# Odds-ratio law for germanium incorporation from silane and germane: solution key

**Problem.** A film $\mathrm{Si}_{1-x}\mathrm{Ge}_x$ grows by chemical vapour deposition from silane and germane.

(a) Find the rate at which each hydride strikes the surface.
(b) Find the rate at which each deposits its Si or Ge atom.
(c) Derive the relation between $x$ and the partial pressures.
(d) Show that a site balance fixes the growth rate without altering this relation.
(e) Find how $x$ responds to the gas ratio and to consumption of the gas along a reactor.
(f) Evaluate the results for a film with $x=$ 0.85 grown at 350 °C.

## Premises and conventions

The subscript S denotes $\mathrm{SiH_4}$ and G denotes $\mathrm{GeH_4}$; $i$ stands for either. The composition $x$ is the number of Ge atoms divided by the number of Si and Ge atoms together, so hydrogen is not counted. $M_i$ is the mass of one molecule. All rates are per unit area of growing surface.

1. The gas at the surface is ideal. Both hydrides have Maxwellian velocities at the same temperature $T$, and $p_i$ is the partial pressure at the surface.
2. The hydrides do not react in the gas, so Si and Ge arrive as $\mathrm{SiH_4}$ and $\mathrm{GeH_4}$.
3. The surface has $N$ adsorption sites per area. A fraction $\theta>0$ of them is free, and the free sites are distributed at random. Either hydride needs the same number $q$ of free sites to react.
4. The reactive sticking coefficient $s_i$ is the fraction of impinging molecules $i$ that would adsorb irreversibly if all sites were free. It is an average over the velocities of the impinging molecules, and it belongs to the temperature and composition of the growing surface.
5. Adsorbed Si and Ge do not return to the gas. Growth is steady.

## (a) Impingement rate

Let $v$ be the velocity component towards the surface. The Maxwell distribution is a product of three factors, one for each component. The factors for the two components parallel to the surface integrate to 1, which leaves

$$f_i(v)=\sqrt{\frac{M_i}{2\pi k_BT}}\;e^{-M_iv^2/(2k_BT)} .$$

Molecules with component $v>0$ that strike a unit area during $dt$ come from a layer of thickness $v\,dt$. With number density $n_i$, their number is $n_i v f_i(v)\,dv\,dt$. The impingement rate is therefore

$$\Phi_i=n_i\int_0^\infty v f_i(v)\,dv .$$

The antiderivative of $v\,e^{-M_iv^2/(2k_BT)}$ is $-(k_BT/M_i)\,e^{-M_iv^2/(2k_BT)}$, so the integral of this function from 0 to $\infty$ is $k_BT/M_i$. Hence

$$\Phi_i=n_i\sqrt{\frac{M_i}{2\pi k_BT}}\,\frac{k_BT}{M_i}=n_i\sqrt{\frac{k_BT}{2\pi M_i}} .$$

The ideal gas law gives $n_i=p_i/(k_BT)$, and

$$\boxed{\Phi_i=\frac{p_i}{\sqrt{2\pi M_ik_BT}}}$$

At equal partial pressure the heavier molecule strikes less often, in proportion to $M_i^{-1/2}$.

## (b) Deposition rate

For random occupation, the probability that $q$ given sites are all free is $\theta^q$. By premise 4, a fraction $s_i$ of the impinging molecules would react on a free surface. The rate of irreversible adsorption is the product

$$J_i=s_i\,\theta^q\,\Phi_i .$$

Each molecule carries one Si or one Ge atom, so $J_i$ is also the rate at which atoms of that element are irreversibly adsorbed.

It remains to connect adsorption with incorporation. Let $\nu_i$ be the number per area of adsorbed atoms of one element that are not yet part of the film, and let $B_i$ be the rate at which they are built in. Since none return to the gas,

$$\frac{d\nu_i}{dt}=J_i-B_i .$$

In steady growth $\nu_i$ is constant, so $B_i=J_i$. Exchange of Si and Ge atoms between surface and film may change the values of $\nu_i$, but the steady balance still requires $B_i=J_i$ for each element.

## (c) Composition law

The film receives Ge atoms at the rate $J_G$ and Si atoms at the rate $J_S$. By the definition of $x$,

$$x=\frac{J_G}{J_S+J_G},\qquad 1-x=\frac{J_S}{J_S+J_G}.$$

For $J_S>0$, division removes the common denominator:

$$\frac{x}{1-x}=\frac{J_G}{J_S}=\frac{s_G\,\theta^q\,\Phi_G}{s_S\,\theta^q\,\Phi_S}=\frac{s_G\Phi_G}{s_S\Phi_S}.$$

The factor $\theta^q$ cancels because both hydrides use the same sites in the same number. Inserting the impingement rates, the common factor $\sqrt{2\pi k_BT}$ cancels as well:

$$\boxed{\frac{x}{1-x}=m\,\frac{p_G}{p_S},\qquad m=\frac{s_G}{s_S}\sqrt{\frac{M_S}{M_G}}}$$

The left side is the odds of finding Ge rather than Si on a randomly chosen atomic position of the film. With $r=p_G/p_S$, solving for $x$ gives

$$x=\frac{mr}{1+mr}.$$

Conversely, a desired composition requires the ratio

$$r=\frac{1}{m}\,\frac{x}{1-x}.$$

If $s_G/s_S$ depends on composition, $m$ is evaluated at the composition of the growing film. The first form is then an implicit equation for $x$, while the second still gives $r$ directly for a chosen $x$.

The equality of the site numbers is essential to the cancellation. If germane needed $q_G$ sites and silane $q_S$, the same division would give

$$\frac{x}{1-x}=m\,r\,\theta^{\,q_G-q_S},$$

and the composition would depend on the free-site fraction whenever $q_G\ne q_S$.

## (d) Site balance and growth rate

To determine $\theta$, take $q=2$ and add a model of site blocking. Each blocked site holds one H atom. Fragments of the hydrides decompose fast enough that their own share of the sites is neglected. All four H atoms of each reacted molecule pass through the adsorbed state and leave as $\mathrm{H_2}$, without readsorption. The rate at which H atoms leave is $k_H N(1-\theta)$, with a rate constant $k_H$. The number of sites per area stays $N$, since each buried site is replaced by one on the new surface.

Define the adsorption rate on a fully free surface,

$$\Lambda=s_S\Phi_S+s_G\Phi_G .$$

The total deposition rate is $J=J_S+J_G=\Lambda\theta^2$. In steady state, hydrogen supply equals hydrogen loss:

$$4\Lambda\theta^2=k_HN(1-\theta).$$

With $\beta=4\Lambda/(k_HN)$ this becomes

$$\beta\theta^2+\theta-1=0 .$$

The left side increases for $\theta>0$. It equals $-1$ at $\theta=0$ and $\beta>0$ at $\theta=1$, so there is one root between 0 and 1. The quadratic formula gives

$$\theta=\frac{-1+\sqrt{1+4\beta}}{2\beta}=\frac{2}{1+\sqrt{1+4\beta}},$$

where the second form follows on multiplying numerator and denominator by $1+\sqrt{1+4\beta}$.

A larger $k_H$ lowers $\beta$ and raises $\theta$. At fixed $\Lambda$ it therefore raises the growth rate $J=\Lambda\theta^2$. The odds $J_G/J_S$ contain neither $k_H$ nor $\theta$. Thus, at fixed $s_i$ and $p_i$, faster hydrogen removal speeds growth without changing the composition.

## (e) Response to the gas ratio and to consumption

**Small changes of the gas ratio.** Take $m$ as constant over the range considered. The logarithm of the law is

$$\ln\frac{x}{1-x}=\ln m+\ln r .$$

The derivative of the left side with respect to $x$ is $1/x+1/(1-x)=1/[x(1-x)]$. Therefore

$$\frac{dx}{d\ln r}=x(1-x).$$

A small relative change of $r$ shifts the composition by $x(1-x)$ times that change.

**Consumption along a reactor.** Consider steady flow in which every cross-section is well mixed and molecules travel downstream by convection. Let $F_i$ be the number of molecules $i$ passing a cross-section per unit time. Both hydrides share the same gas volume and velocity, so $F_G/F_S=p_G/p_S=r$. Film growth on a surface element $dS$ removes molecules according to

$$dF_S=-J_S\,dS,\qquad dF_G=-J_G\,dS .$$

Dividing the second equation by the first and using the composition law,

$$\frac{dF_G}{dF_S}=\frac{J_G}{J_S}=m\,\frac{F_G}{F_S}.$$

Here $\theta$ may vary from one cross-section to the next, since it has cancelled at each of them. Separation of variables gives $dF_G/F_G=m\,dF_S/F_S$. Integration from the inlet, marked by the index 0, yields

$$\frac{F_G}{F_{G0}}=\left(\frac{F_S}{F_{S0}}\right)^m .$$

Let $c$ be the fraction of the silane consumed so far, so $F_S=(1-c)F_{S0}$. Dividing the last relation by $F_S/F_{S0}$ gives

$$r=r_0(1-c)^{m-1},$$

and multiplication by $m$ gives the local film composition:

$$\boxed{\frac{x}{1-x}=\frac{x_0}{1-x_0}\,(1-c)^{m-1}}$$

For $m>1$ the germane is depleted faster than the silane, and $x$ falls downstream. For $m=1$ the composition is uniform although the gas is being consumed.

The integrated law for consumption along the reactor is plotted as $x$ against $c$ for four constant values of $m$, with the inlet composition fixed at $x_0=$ 0.85. For $m=2$ and $m=4$ the germanium fraction falls downstream, and at a given consumption it is lower for the larger $m$. For $m=1/2$ it rises, because the silane is then depleted faster than the germane.

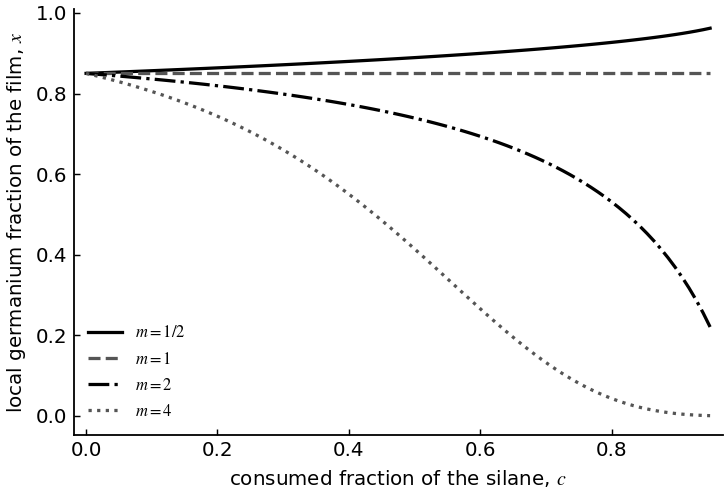

## (f) Numerical illustration

**Data.** The film composition at the inlet is $x_0=$ 0.85, and the temperature is 350 °C, or $T=$ 623.15 K. The silane partial pressure is 20 Pa. The molecular masses are $M_S=$ 32.12 amu and $M_G=$ 76.66 amu.

The surface parameters are assumed values of a model: $s_S=$ 10⁻⁵, $s_G=$ 5 × 10⁻⁵, $N=$ 7 × 10¹⁴ cm⁻² and $k_H=$ 5 s⁻¹. They are held constant throughout the illustration, so the results below belong to this model.

**Incorporation factor.** The mass factor is $\sqrt{M_S/M_G}=$ 0.647, and the sticking ratio is $s_G/s_S=$ 5. Their product is

$$m=3.24.$$

**Required gas ratio.** The desired odds are $x_0/(1-x_0)=$ 5.67. Dividing by $m$ gives

$$r_0=\frac{p_G}{p_S}=1.75,$$

so the germane partial pressure must be $p_G=$ 35.0 Pa. Germane makes up a fraction $r_0/(1+r_0)=$ 0.636 of the two hydrides. The film is richer in germanium than this mixture because $m>1$.

**Rates at the inlet.** The formulas of parts (a), (b) and (d) give:

| Quantity | Silane | Germane |
|---|---:|---:|
| Impingement rate $\Phi_i$ (cm⁻² s⁻¹) | 3.72 × 10¹⁹ | 4.22 × 10¹⁹ |
| Deposition rate $J_i$ (cm⁻² s⁻¹) | 7.31 × 10¹³ | 4.14 × 10¹⁴ |

The site balance has $\beta=$ 2.84 and $\theta=$ 0.443. The total deposition rate is $J=$ 4.87 × 10¹⁴ atoms cm⁻² s⁻¹. The ratio of the deposition rates reproduces the composition:

$$\frac{J_G}{J_S+J_G}=0.850.$$

**Cancellation check.** Doubling $k_H$ at unchanged partial pressures raises the free-site fraction to 0.558 and the total deposition rate to 7.73 × 10¹⁴ atoms cm⁻² s⁻¹. The composition remains 0.850.

**Consumption.** At the cross-section where a fraction $c=$ 0.05 of the silane has been consumed, the consumed fraction of the germane is $1-(1-c)^m=$ 0.153. The gas ratio has fallen to $r=$ 1.56, and the local film composition is

$$x=\frac{mr}{1+mr}=0.835.$$

For this model, the required inlet ratio is $p_G/p_S=$ 1.75, and the stated consumption lowers the germanium fraction from 0.85 to 0.835.